**The statement.** An ion strike at $t=0$ delivers the total charge $Q>0$ through the terminals of a diode as the current

$$I(t)=\frac{Q}{T_f-T_r}\left(e^{-t/T_f}-e^{-t/T_r}\right),\qquad t\ge 0,\quad T_f>T_r>0 .$$

Its peak lies at

$$t_*=\frac{T_fT_r}{T_f-T_r}\ln\frac{T_f}{T_r},\qquad I_*=\frac{Q}{T_f}\left(\frac{T_r}{T_f}\right)^{T_r/(T_f-T_r)} .$$

The current is counted positive from cathode to anode inside the reverse-biased diode. The comments below supply the steps between these lines, then rebuild the result from two charge stores.

### Comment 1: the prefactor is not the peak

The two exponentials integrate to $T_f$ and $T_r$ over $0\le t<\infty$. Their difference is $T_f-T_r$, so the prefactor $Q/(T_f-T_r)$ makes the total charge equal to $Q$. It is a normalisation. The peak is smaller, because the bracket stays below 1.

### Comment 2: why there is one peak

Differentiation gives

$$\frac{dI}{dt}=\frac{Q\,e^{-t/T_f}}{T_f(T_f-T_r)}\left[\frac{T_f}{T_r}\,e^{-t(1/T_r-1/T_f)}-1\right].$$

The factor in front is positive. The square bracket starts at $T_f/T_r-1>0$ and falls strictly towards $-1$. It therefore crosses zero once, from plus to minus, and that crossing is the global maximum. Setting the bracket to zero gives

$$t_*\,\frac{T_f-T_r}{T_fT_r}=\ln\frac{T_f}{T_r},$$

which is the stated time.

### Comment 3: where the odd exponent comes from

Put $r=T_r/T_f$. Dividing $t_*$ by each time constant in turn gives

$$e^{-t_*/T_f}=r^{T_r/(T_f-T_r)},\qquad e^{-t_*/T_r}=r^{T_f/(T_f-T_r)} .$$

Since $T_f/(T_f-T_r)=1+T_r/(T_f-T_r)$, the second exponential is $r$ times the first. The difference carries the factor $1-r=(T_f-T_r)/T_f$, which cancels the denominator of the prefactor and leaves $Q/T_f$.

### Comment 4: the peak time is neither time constant

For $y>0$, $y\ne1$, the inequality $\ln y<y-1$ holds. With $y=T_f/T_r$ it gives $t_*<T_f$. With $y=T_r/T_f$ it gives $t_*>T_r$. Hence

$$T_r<t_*<T_f .$$

### Comment 5: the smallest model behind the formula

Let a krypton ion cross a 4H-SiC power diode and create charge $Q$ at once. Model the collection by two stores. The first holds charge $q_1$ still bound up in the track, and the second holds released charge $q_2$ awaiting collection. Charge leaving the second store is counted as terminal current. With constant time constants, no recombination and no multiplication,

$$\dot q_1=-\frac{q_1}{T_r},\qquad \dot q_2=\frac{q_1}{T_r}-\frac{q_2}{T_f},\qquad I=\frac{q_2}{T_f},$$

with $q_1(0)=Q$ and $q_2(0)=0$. The first equation gives $q_1=Qe^{-t/T_r}$. Multiplying the second by $e^{t/T_f}$ and integrating from 0 gives

$$q_2=\frac{QT_f}{T_f-T_r}\left(e^{-t/T_f}-e^{-t/T_r}\right),$$

so $q_2/T_f$ is the double-exponential current.

The model also explains the peak. Since $I$ is proportional to $q_2$, the maximum occurs when the inflow to the second store equals its outflow:

$$I_*=\frac{q_1(t_*)}{T_r}=\frac{Q}{T_r}\left(\frac{T_r}{T_f}\right)^{T_f/(T_f-T_r)} .$$

Taking one factor $T_r/T_f$ out of the power turns this into the stated $I_*$.

### Comment 6: a case that needs no calculus

Choose $T_r=\tau$ and $T_f=2\tau$, and write $x=e^{-t/(2\tau)}$. Then $e^{-t/\tau}=x^2$, and the stores hold

$$q_1=Qx^2,\qquad q_2=2Q(x-x^2).$$

The current is a parabola in $x$:

$$I=\frac{Q}{\tau}(x-x^2)=\frac{Q}{\tau}\left[\frac14-\left(x-\frac12\right)^2\right].$$

Its top is at $x=1/2$, hence

$$t_*=2\tau\ln2,\qquad I_*=\frac{Q}{4\tau}.$$

The general statement gives the same: its time is $(2\tau\cdot\tau/\tau)\ln2$, and its current is $(Q/2\tau)(1/2)^1$. At this instant $q_1=Q/4$ and $q_2=Q/2$, so $Q/4$ has been collected. The normalising prefactor here is $Q/\tau$, four times the peak.

### Comment 7: numbers for the diode model

The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016, temperature not stated). Three model parameters are assumed:

- The ion deposits 10⁸ eV in the collecting region.
- Each electron–hole pair costs 2.5 times the band gap.
- The shorter time constant is $\tau=$ 50 ps.

The number of pairs is the deposited energy divided by the cost per pair, 1.23 × 10⁷. Each collected pair passes one elementary charge through the terminals, so $Q=$ 1.97 pC. For $T_f=2\tau$ the two routes give:

| Quantity | Parabola of the two-store model | General statement |
|---|---:|---:|
| Peak time (ps) | 69.3 | 69.3 |
| Peak current (mA) | 9.83 | 9.83 |

Now keep $Q$ and $\tau$ but set $T_f=4\tau$. The general statement gives $t_*=(4\tau/3)\ln4=$ 92.4 ps and $I_*=(Q/4\tau)\,4^{-1/3}=$ 6.19 mA. The peak is later and lower than for $T_f=2\tau$. These currents and times belong to the assumed model.

The falling release curve $q_1/T_r$ crosses each terminal current at its peak, where inflow to the second store equals outflow. The terminal currents are plotted against time for $T_f=2\tau$ and $T_f=4\tau$, with $T_r=\tau=$ 50 ps and $Q=$ 1.97 pC held fixed, so both share the same release curve.

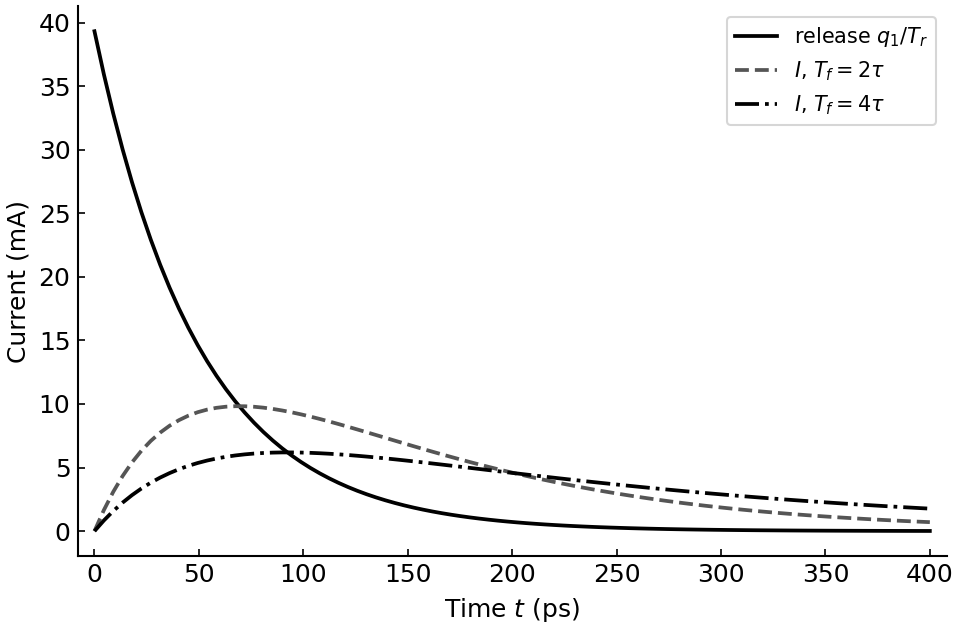

### Comment 8: how much charge has arrived at the peak

At the peak, inflow and outflow both equal $I_*$, so the stores hold $q_1=T_rI_*$ and $q_2=T_fI_*$. The collected fraction is therefore

$$1-\frac{(T_r+T_f)I_*}{Q}.$$

For $T_f=2\tau$ this is $1-3/4=1/4$, as found above. For $T_f=4\tau$ it is 0.213.

### Comment 9: equal time constants

At $T_f=T_r=T$ the written formula reads $0/0$, but its limit exists:

$$I(t)\to\frac{Qt}{T^2}e^{-t/T},\qquad t_*\to T,\qquad I_*\to\frac{Q}{eT}.$$

The two-store equations give this current directly: with equal constants, $d(q_2e^{t/T})/dt=Q/T$, so $q_2=(Qt/T)e^{-t/T}$.

### Comment 10: what the peak cannot reveal

Exchanging $T_r$ and $T_f$ reverses the sign of both the bracket and the denominator, so $I(t)$ is unchanged. A slow release followed by fast collection gives the same current as a fast release followed by slow collection. The current alone therefore does not say which store is the slow one.